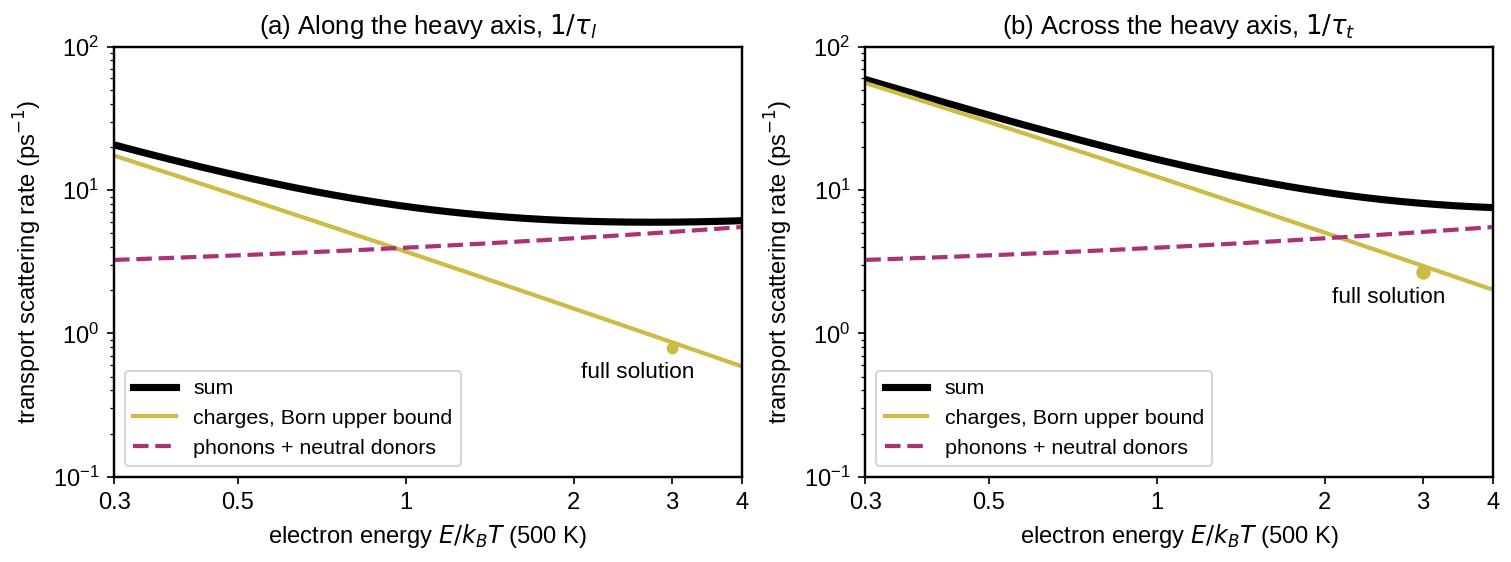

The curves show how quickly scattering destroys a drift along or across the heavy axis of one conduction valley. They are model estimates for n-type diamond at 500 K, with rough material parameters.

**1. Turn gaps into ratios.** Rates add, and on a logarithmic axis a vertical gap is a ratio. A curve one decade below another adds only 10% to the sum. At the left edge of (b), phonons and neutral donors add about 6% to the charged impurities. At the right edge of (a) the roles are reversed, and the charges add about a tenth.

**2. Mark the crossings.** Find where yellow meets dashed magenta in each panel. Between those two energies, the main obstacle depends on direction: phonons and neutral donors along the heavy axis, charges across it. This window matters. With $x=E/k_BT$, electrons enter the mobility with weight $x^{3/2}e^{-x}$ times their scattering time, and the first factor peaks at $x=1.5$. Neither mechanism can be dropped there.

**3. Compare panels at one energy.** At $x=3$, the dots give a charge-only rate ratio, across to along, of about $2.7/0.8\approx3.4$. Now take the same ratio from the black curves: it is only about 1.3. The magenta rate, assumed equal in both directions, dilutes the anisotropy. Mobility is proportional to scattering time over mass, and the masses differ fivefold, so the mobility ratio at this energy rises from $5/3.4\approx1.5$ to $5/1.3\approx3.8$. Adding a scatterer that ignores direction makes the valley's mobility *more* anisotropic.

**4. Size the errors.** The dots solve the transport equation fully and lie about 10% below the yellow bound, a small correction. Both use the Born approximation, which matters more: an isotropic-mass estimate lowers the charge rate by about a quarter at $x=3$. Phonon scattering between valleys is left out and would raise the magenta curve. Both corrections would move the crossings to lower energy.